Normal and Umklapp processes and the Umklapp threshold

An electron that absorbs or emits a phonon changes its wavevector by the phonon wavevector plus a reciprocal lattice vector G. This section derives that rule and the coupling, finds the smallest phonon wavevector for which G ≠ 0 is possible on a spherical Fermi surface, and treats the case, met in trivalent aluminium, where this threshold is absent.

1. Premises and conventions

The crystal has volume Ω and N ions of mass M at sites R_l, one ion per primitive cell, with periodic boundary conditions. Four premises define the single plane-wave model.

(a) Electron states are plane waves Ω^(−1/2) exp(ik·r) with energy E_k = ħ²k²/2m. The label k is not reduced to the first Brillouin zone.
(b) Each ion carries its screened potential v rigidly with it. The transform v(K) = ∫ v(r) exp(−iK·r) d³r is real and depends on |K| alone. We write U(K) = (N/Ω) v(K), which is an energy.
(c) Phonons are harmonic and in thermal equilibrium. Their wavevectors q lie in the first Brillouin zone, and their polarisation vectors e are real unit vectors.
(d) Scattering is treated to first order in the displacements and to leading order in s/v_F, the ratio of sound speed to Fermi velocity. Initial and final electrons then both lie on the Fermi sphere of radius k_F.

A process with G = 0 is called normal, and one with G ≠ 0 Umklapp. The division rests on the convention that q lies in the first zone: adding a reciprocal lattice vector to q changes G but leaves the total wavevector transfer unchanged.

2. Selection rule and coupling

Displacing ion l by u_l changes the potential to first order by

δV(r) = −Σ_l u_l·∇v(r − R_l).

Let K = k′ − k. Shifting the origin to R_l and integrating by parts, with v vanishing at large distance, gives

⟨k′|δV|k⟩ = −(i/Ω) v(K) Σ_l (K·u_l) exp(−iK·R_l).

The displacement operator is

u_l = Σ_q,e [ħ/(2NMω)]^(1/2) e [a exp(iq·R_l) + a† exp(−iq·R_l)],

where a and a† remove and add a phonon of mode (q, e). The site sum for absorption is Σ_l exp[i(q − K)·R_l]. It equals N if K − q is a reciprocal lattice vector and zero otherwise. For emission q is replaced by −q. Hence

k′ = k ± q + G,   (1)

with the upper sign for absorption. The squared matrix element is

|M|² = U(K)² (K·e)² [ħ/(2NMω)] × {n for absorption, n + 1 for emission},   (2)

where K = ±q + G and n = 1/[exp(ħω/k_BT) − 1].

For a purely transverse phonon q·e = 0, so K·e = G·e. The amplitude is zero when G = 0. In this model such a phonon therefore scatters electrons through Umklapp processes alone, and through these when G·e ≠ 0 and U(K) ≠ 0.

3. The threshold

Both k and k′ have length k_F, so |K| ≤ 2k_F. Equality means backscattering, k′ = −k. From q = ±(K − G) and the triangle inequality,

|q| ≥ |G| − |K| ≥ |G| − 2k_F.

The bound is lowest for the shortest nonzero reciprocal lattice vectors, whose length we now call G. If 2k_F < G, every Umklapp process needs

q ≥ q_min = G − 2k_F.   (3)

The bound is reached by K = 2k_F Ĝ, where Ĝ is the unit vector along G. For absorption this means q = −q_min Ĝ. This q must lie in the first zone. The zone contains the sphere of radius G/2, because a point closer to the origin than G/2 is closer to the origin than to any other reciprocal lattice point. The condition q_min < G/2 is equivalent to k_F > G/4. Equation (3) is therefore the attained threshold for G/4 < k_F < G/2. If k_F < G/4, then |K| < G/2, so K itself lies in the first zone and every process is normal.

If 2k_F ≥ G, the inequality gives no positive lower bound. For 2k_F > G, every q with |q| ≤ 2k_F − G satisfies |q + G| ≤ 2k_F, and electrons on the sphere can make the transfer. The threshold is then zero.

For Z electrons per atom, k_F = (3π² n_e)^(1/3), where n_e is 4Z/a³ in an fcc and 2Z/a³ in a bcc crystal of cubic cell edge a. The shortest G is √3 (2π/a) for fcc and √2 (2π/a) for bcc. In units of 2π/a:

bcc, Z = 1: 2k_F = 1.24, G = 1.41, q_min = 0.174
fcc, Z = 1: 2k_F = 1.56, G = 1.73, q_min = 0.169
fcc, Z = 3: 2k_F = 2.25, G = 1.73, threshold zero

For fcc the condition 2k_F = G gives Z = √3π/4 = 1.36. Above this electron number the sphere crosses the Bragg planes that bisect the shortest G.

4. Freezing out when a threshold exists

Take G/4 < k_F < G/2 and a longitudinal branch with ω = sq. Consider the equilibrium number of Umklapp absorptions per unit time, R_U, for one vector G. The golden rule, with a factor 2 for spin, contains three ingredients.

First, the number of electron pairs. In the integral over k, the first delta function fixes |k| = k_F and supplies mk_F/ħ². The second fixes the angle between k and K and supplies m/(ħ²k_F K). The azimuth supplies 2π:

∫ d³k δ(E_k − E_F) δ(E_(k+K) − E_F) = 2πm²/(ħ⁴K) for K < 2k_F, and zero for K > 2k_F.   (4)

Second, the occupation factors. With f the Fermi function,

∫ f(E)[1 − f(E + ħω)] dE = ħω(n + 1),
∫ f(E)[1 − f(E − ħω)] dE = ħω n.   (5)

Absorption carries a further factor n from (2), and emission a further factor n + 1. Both rates are thus proportional to ħω n(n + 1), so emission freezes out together with absorption: the emitting electron must first have the energy ħω to give away.

Combining (2), (4) and (5), with Σ_k = Ω/(2π)³ ∫ d³k, gives

R_U = [Ωm²/(2πNMħ³)] Σ_q [U(K)² (K·e)²/K] n(n + 1).   (6)

The factor 1/ω in (2) has cancelled against ħω in (5).

Third, the available phonons. Let θ be the angle between q and −G. The condition |q + G| ≤ 2k_F reads q² + G² − 2qG cos θ ≤ 4k_F². On the sphere |q| = q it selects a cap with area

A(q) = 2πq²(1 − cos θ₀) = (πq/G)[4k_F² − (G − q)²],   (7)

where θ₀ is the largest allowed θ. The square bracket equals (q − q_min)(2k_F + G − q). Near threshold, therefore,

A(q) ≈ (4πk_F q_min/G)(q − q_min).

As T → 0 the factor n(n + 1) confines the sum to the neighbourhood of q_min. There K = 2k_F and (K·e)² = 4k_F² for the longitudinal branch. Put x = ħsq/k_BT and x₀ = ħsq_min/k_BT. Since n(n + 1) = −dn/dx, one integration by parts yields

∫ from x₀ to ∞ of (x − x₀) n(n + 1) dx = ∫ from x₀ to ∞ of n dx = −ln(1 − e^(−x₀)) → e^(−x₀).   (8)

With Σ_q = Ω/(2π)³ ∫ d³q, the result is

R_U → [Ω²m²U(2k_F)² k_F² q_min/(2π³NMħ³G)] (k_BT/ħs)² exp(−ħsq_min/k_BT),   (9)

provided U(2k_F) ≠ 0. The Umklapp rate freezes out exponentially, with a prefactor proportional to T².

For transverse phonons the threshold wavevector is parallel to G, so G·e = 0 exactly there. Summed over the two transverse polarisations, (G·e)² is G² sin²θ. Its mean over the small cap is G²(1 − cos θ₀), which is proportional to q − q_min. This extra factor raises the prefactor to T³, and the exponent contains the transverse sound speed.

5. A Fermi sphere that crosses Bragg planes

Now let 2k_F > G. In the limit q → 0 an Umklapp process joins k to k + G with |k + G| = |k|. These two plane waves are degenerate, and the static lattice potential mixes them, so premise (a) has to be replaced. Equation (2) shows the same need: at fixed G·e ≠ 0 and fixed T > 0 its Umklapp part would grow as 1/ω² when q → 0, since n and n + 1 then both approach k_BT/ħω.

We use a two-wave model. The waves k₁ and k₂ = k₁ − G are coupled by the real static component V = U(G), and no other waves are mixed in. Write k₁ = k_t + (G/2 + p)Ĝ, with k_t perpendicular to G. Half the difference of the two free-electron energies is

x = ħ²Gp/2m.

Apart from the mean energy, the Hamiltonian in the basis (k₁, k₂) has diagonal elements x and −x and off-diagonal elements V. Set x = ρ cos φ and V = ρ sin φ, with ρ = (x² + V²)^(1/2). The lower state has energy −ρ relative to the mean and coefficients

(c₁, c₂) = (−sin(φ/2), cos(φ/2)).

The energy depends on p² and k_t². A transition from p = −q_∥/2 to p = +q_∥/2 at fixed |k_t| therefore stays on the Fermi surface. Here q_∥ > 0 is the component of q along G. Reversing p changes φ into π − φ, so the initial coefficients are (−cos(φ/2), sin(φ/2)), with φ taken at the final state.

The phonon joins the plane waves in four ways. The transfers k₁ → k₁ + q and k₂ → k₂ + q have K = q. The transfer k₁ → k₂ + q has K = q − G, and k₂ → k₁ + q has K = q + G. Taking U(|q ± G|) = V as a premise of the model for small q, the sum of U(K)(K·e), weighted with the coefficients, is

𝒜 = (q·e)[U(q) sin φ − V] + V(G·e) cos φ.   (10)

This replaces U(K)(K·e) in (2). For V → 0 at fixed q_∥, cos φ → 1 and sin φ → V/x. The two terms with an explicit factor V then approach V(G − q)·e, which apart from an overall sign is the single-wave Umklapp result for K = q − G. The remaining term approaches (q·e)U(q)V/x. It is also of first order in V, comes from the mixing of the waves, and vanishes if q·e = 0.

At the final state x = ħ²Gq_∥/4m. The factor cos φ of the Umklapp term V(G·e) cos φ in (10) is therefore

cos φ = q_∥/(q_∥² + q_V²)^(1/2),   q_V = 4m|V|/(ħ²G) = 2k_F²|V|/(E_F G),   (11)

with E_F = ħ²k_F²/2m. For q_∥ well above q_V the factor tends to 1 and the Umklapp term tends to V(G·e). For q_∥ well below q_V it falls as q_∥/q_V. The sharp threshold is thus replaced by a crossover at q_V, and the Umklapp term decreases as a power of q_∥ instead of being cut off.

6. Numerical illustration: aluminium

Aluminium is fcc, and we take three free electrons per atom. The ratios needed do not depend on a. In units of 2π/a, k_F = 1.13. The farthest points of the fcc first zone from its centre are its corners, of type (1, 1/2, 0), at distance √5/2 = 1.12. The free-electron sphere thus encloses the whole first zone. It cuts the planes of the hexagonal zone faces outside those faces, along circles of radius (k_F² − G²/4)^(1/2) = 0.722. Since 2k_F exceeds G by 0.522, the kinematic threshold is zero.

To convert wavevectors to temperatures we use a Debye model with one sound speed, ħsq_D = k_BΘ_D, where q_D = (6π²·4)^(1/3)/a, which is 0.985 in units of 2π/a. The compiled Debye temperature of aluminium is Θ_D = 428 K (listed by Wikipedia, temperature not stated). For the lattice potential we take an assumed ratio |V|/E_F = 0.02. Equation (11) gives

q_V = 0.0293 (2π/a),
T_V = ħsq_V/k_B = Θ_D q_V/q_D = 12.8 K.

At T = 20 K consider a longitudinal phonon along G with ħsq = k_BT. The square of its Umklapp factor is

cos²φ = T²/(T² + T_V²) = 0.711.

For contrast, take a model fcc metal with one electron per atom and the same assumed Debye temperature. Its threshold corresponds to ħsq_min/k_B = Θ_D q_min/q_D = 73.4 K. At the same temperature the exponential in (9) is 0.0255.

The first number is a factor in the square of the Umklapp term of (10), the second a factor in the rate (9). Their ratio is not a ratio of resistivities. The two numbers show the change of law: an exponential for the sphere that stays clear of the Bragg planes, and a power-law crossover, at a temperature set by the assumed V, for the sphere that crosses them.

This change of law appears when the two factors are plotted against temperature, with ħsq = k_BT for the longitudinal phonon along G in aluminium, and with Θ_D = 428 K and |V|/E_F = 0.02 held fixed. Both factors fall on cooling, but at 5 K cos²φ is still 0.133, while the exponential has dropped to 4.22 × 10⁻⁷.

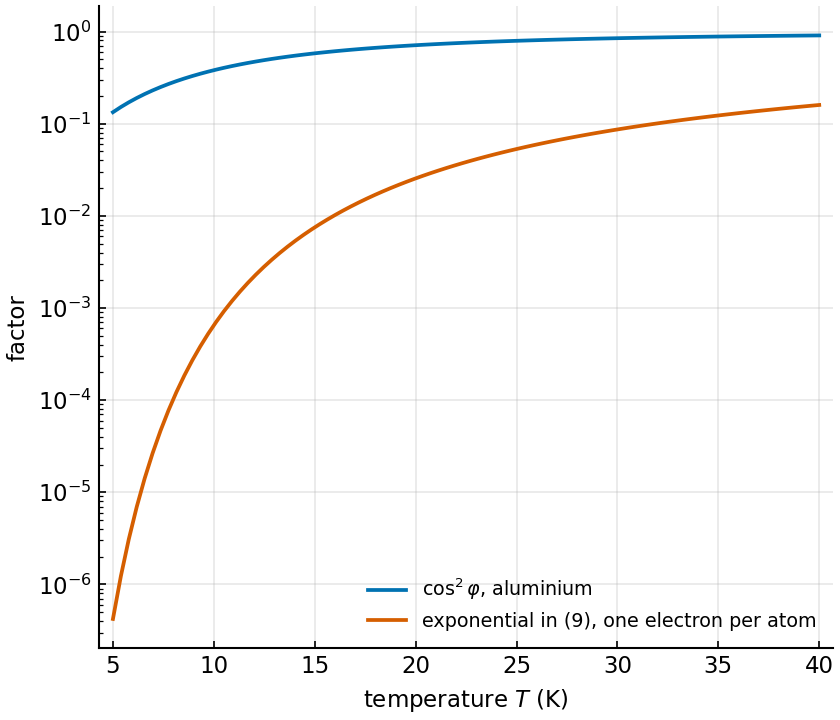

